# Escape from a flipping dimer: limits and scaling

## The model and the exact equations

A buckled dimer on Si(100) has two tilts, 1 and 2. In the model studied here an adatom sits beside the dimer. It can leave to site X while the tilt is 1, and to site Y while the tilt is 2. The tilts are the transient states, and X and Y are absorbing. All rates are constant in time:

- $a$: flip from 1 to 2; $b$: flip from 2 to 1
- $u$: exit from 1 to X; $v$: exit from 2 to Y

Rows label the state left. The matrix $A$ carries the total rate out of each transient state on its diagonal, exits included, and minus the flip rates off it. $R$ holds the rates into the absorbing states:

$$A=\begin{pmatrix}a+u&-a\\-b&b+v\end{pmatrix},\qquad R=\begin{pmatrix}u&0\\0&v\end{pmatrix}.$$

**Predict:** what equation does the mean escape time $t_1$ from tilt 1 obey?

The first wait lasts $1/(a+u)$ on average. With probability $a/(a+u)$ it ends in tilt 2, from which a mean time $t_2$ remains. Hence $(a+u)t_1-a\,t_2=1$. Tilt 2 gives the second row, so $A\mathbf t=\mathbf 1$. The same argument for the probability $B_{i\alpha}$ of ending in site $\alpha$ after starting in tilt $i$ gives $AB=R$, or $B=A^{-1}R$. For positive rates $\det A=uv+av+bu>0$, so both systems have one solution.

A simulated escape also needs the joint law of time and exit. Its density is $[e^{-At}R]_{ij}$ for exit $j$. One draws the time from the survival probability $[e^{-At}\mathbf 1]_i$, then the exit in proportion to this density at that time. Independent draws would give a different law: from tilt 1 the density for Y vanishes at $t=0$, although $B_{1Y}>0$.

## Dimensional analysis

The five quantities $t_1,a,b,u,v$ contain one dimension, time. So $ut_1$ depends on three dimensionless groups. Choose

$$\alpha=\frac au,\qquad \beta=\frac bv,\qquad r=\frac vu,$$

and write $G=\alpha+\beta$. From here on $\alpha$ denotes this ratio.

**Predict:** which of these groups can the exit probabilities do without?

Since $\det A=uv(1+G)$, inversion gives

$$y\equiv B_{1Y}=\frac{\alpha}{1+\alpha+\beta},\qquad B_{2Y}=\frac{1+\alpha}{1+\alpha+\beta}.$$

The ratio $r$ drops out. It returns in the time:

$$ut_1=(1-y)+\frac yr .$$

The two terms are the mean times spent in tilts 1 and 2, in units of $1/u$. Each time equals an exit probability divided by the corresponding exit rate.

The memory of the starting tilt is

$$M=B_{2Y}-B_{1Y}=\frac1{1+G}.$$

## One parameter at a time

**Predict:** where does $y$ change from growing in proportion to $\alpha$ to saturating?

The two parts of its denominator, $\alpha$ and $1+\beta$, are then equal. Expanding on either side, with the other groups fixed, gives:

| Group varied | Small | Large | Crossover |
|---|---|---|---|
| $\alpha$ | $y\simeq\frac{\alpha}{1+\beta}-\frac{\alpha^2}{(1+\beta)^2}$ | $y\simeq1-\frac{1+\beta}{\alpha}$ | $\alpha=1+\beta$ |
| $\beta$ | $y\simeq\frac{\alpha}{1+\alpha}-\frac{\alpha\beta}{(1+\alpha)^2}$ | $y\simeq\frac\alpha\beta-\frac{\alpha(1+\alpha)}{\beta^2}$ | $\beta=1+\alpha$ |
| $r$ | $ut_1=\frac yr+(1-y)$ | $ut_1=(1-y)+\frac yr$ | $r=\frac{\alpha}{1+\beta}$ |

In the last row the first term leads and the second is its correction. The crossover is where they are equal, $r=y/(1-y)$. The time expansions in $\alpha$ and $\beta$ follow by inserting $y$ into $ut_1=1+y(1/r-1)$.

## Both flips fast, or both slow

Now scale $a$ and $b$ together, keeping their ratio and both exit rates fixed. Then $\alpha/\beta$ is fixed and $G$ measures the flipping speed.

**Predict:** what remains of the starting tilt when $G\to\infty$?

Nothing remains in the exit probabilities, because $M\to0$. The leading terms and first corrections are

$$y\simeq\frac{\alpha}{G}\left(1-\frac1G\right)\quad(G\gg1),\qquad y\simeq\alpha(1-G)\quad(G\ll1).$$

Dividing each by the full $y$ gives $1-1/G^2$ and $1-G^2$. The relative errors are therefore $1/G^2$ and $G^2$ in magnitude. The regimes meet at $G=1$, where $M=1/2$.

In the fast limit the time becomes

$$t_1\to\frac{a+b}{bu+av},$$

the inverse of the exit rate averaged over the stationary tilt occupations $b/(a+b)$ and $a/(a+b)$. In the slow limit $t_1\to1/u$.

**Predict:** how does the number of flips in a step-by-step simulation grow with $G$?

The next event is a flip with probability $f_1=\alpha/(1+\alpha)$ in tilt 1, and $f_2=\beta/(1+\beta)$ in tilt 2. Summing the probabilities of at least one, two, three and more flips gives the mean number from tilt 1:

$$N_1=\frac{f_1(1+f_2)}{1-f_1f_2}=\frac{\alpha(1+2\beta)}{1+G}.$$

Its limits are

$$N_1\simeq\frac{2\alpha\beta}{G}+\frac{\alpha(\alpha-\beta)}{G^2}\quad(G\gg1),\qquad N_1\simeq\alpha+\alpha(\beta-\alpha)\quad(G\ll1).$$

At a fixed ratio $\alpha/\beta$ the leading fast-side term grows linearly in $G$. The absorbing chain replaces all these flips by one draw of time and exit.

## Numbers for a model dimer

Take Arrhenius rates with temperature-independent parameters, all assumed:

- flip prefactor $\nu_f$: 10¹² s⁻¹; exit prefactor $\nu_x$: 10¹³ s⁻¹
- flip barrier $E_f$ from tilt 1: 0.1 eV
- energy $\Delta$ of tilt 2 above tilt 1: 0.02 eV
- exit barriers $E_u$ from tilt 1 and $E_v$ from tilt 2: 0.2 eV and 0.17 eV

The reverse flip has barrier $E_f-\Delta$ and the same prefactor $\nu_f$, so the flips obey detailed balance. Therefore

$$\alpha=\frac{\nu_f}{\nu_x}e^{(E_u-E_f)/k_BT},\qquad \beta=\frac{\nu_f}{\nu_x}e^{(E_v-E_f+\Delta)/k_BT},\qquad r=e^{(E_u-E_v)/k_BT}.$$

**Predict:** does heating move this dimer towards fast or slow flipping, relative to exit?

Both energy differences in $\alpha$ and $\beta$ are positive, so $G$ falls on heating. The dimer moves towards the slow side, although every individual rate rises.

| $T$ (K) | $\alpha$ | $\beta$ | $M$ | $B_{1Y}$ | $t_1$ (ns) | $N_1$ |
|---|---|---|---|---|---|---|
| 100 | 1.10 × 10⁴ | 3430 | 6.95 × 10⁻⁵ | 0.761 | 3.15 × 10⁵ | 5230 |
| 300 | 4.79 | 3.25 | 0.111 | 0.530 | 0.146 | 3.97 |
| 600 | 0.692 | 0.570 | 0.442 | 0.306 | 0.00414 | 0.655 |
| 1200 | 0.263 | 0.239 | 0.666 | 0.175 | 6.61 × 10⁻⁴ | 0.259 |

The condition $G=1$ gives a crossover temperature of 686 K, between the last two rows. It is unique because $G$ decreases monotonically.

Temperature is varied from 100 K to 1200 K in the plot of $B_{1Y}$ and $B_{2Y}$, with the prefactors and energies held at the values assumed above. The gap between the curves is the memory $M$: it is almost closed at the cold end, widens on heating and reaches $1/2$ at the crossover temperature, marked by the vertical line.

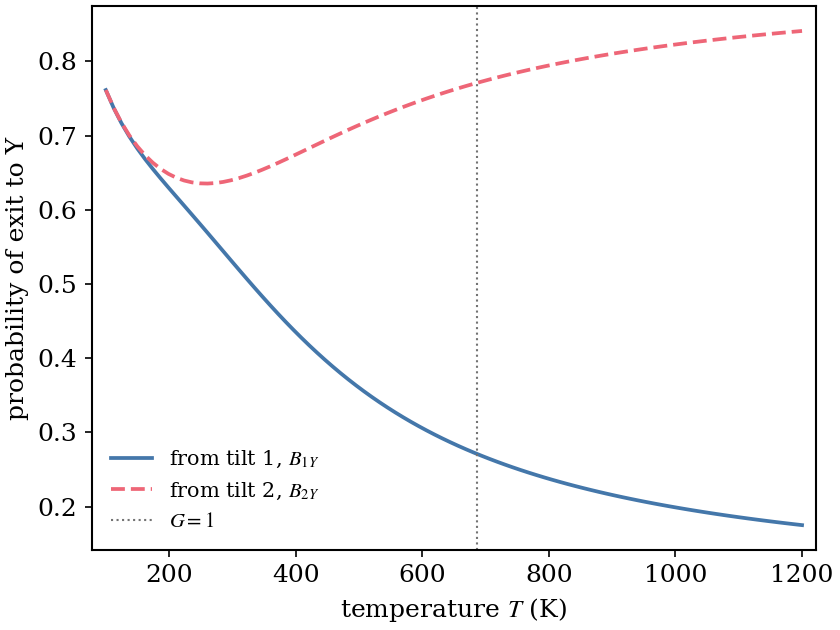

Test the expansions on either side. At 300 K the fast formula gives $B_{1Y}$ as 0.521, against 0.530 from the full chain; the relative error $1/G^2$ is 0.0155. At 1200 K the slow formula gives 0.131, against 0.175; the relative error $G^2$ is 0.252.

**Last prediction:** what change of prefactors removes the crossover?

As $T\to\infty$, $G$ falls towards $2\nu_f/\nu_x$. With the same positive energy differences, a crossover at finite temperature requires $2\nu_f/\nu_x<1$. If $\nu_f\ge\nu_x/2$, then $G>1$ at every finite temperature, and the memory $M$ stays below $1/2$.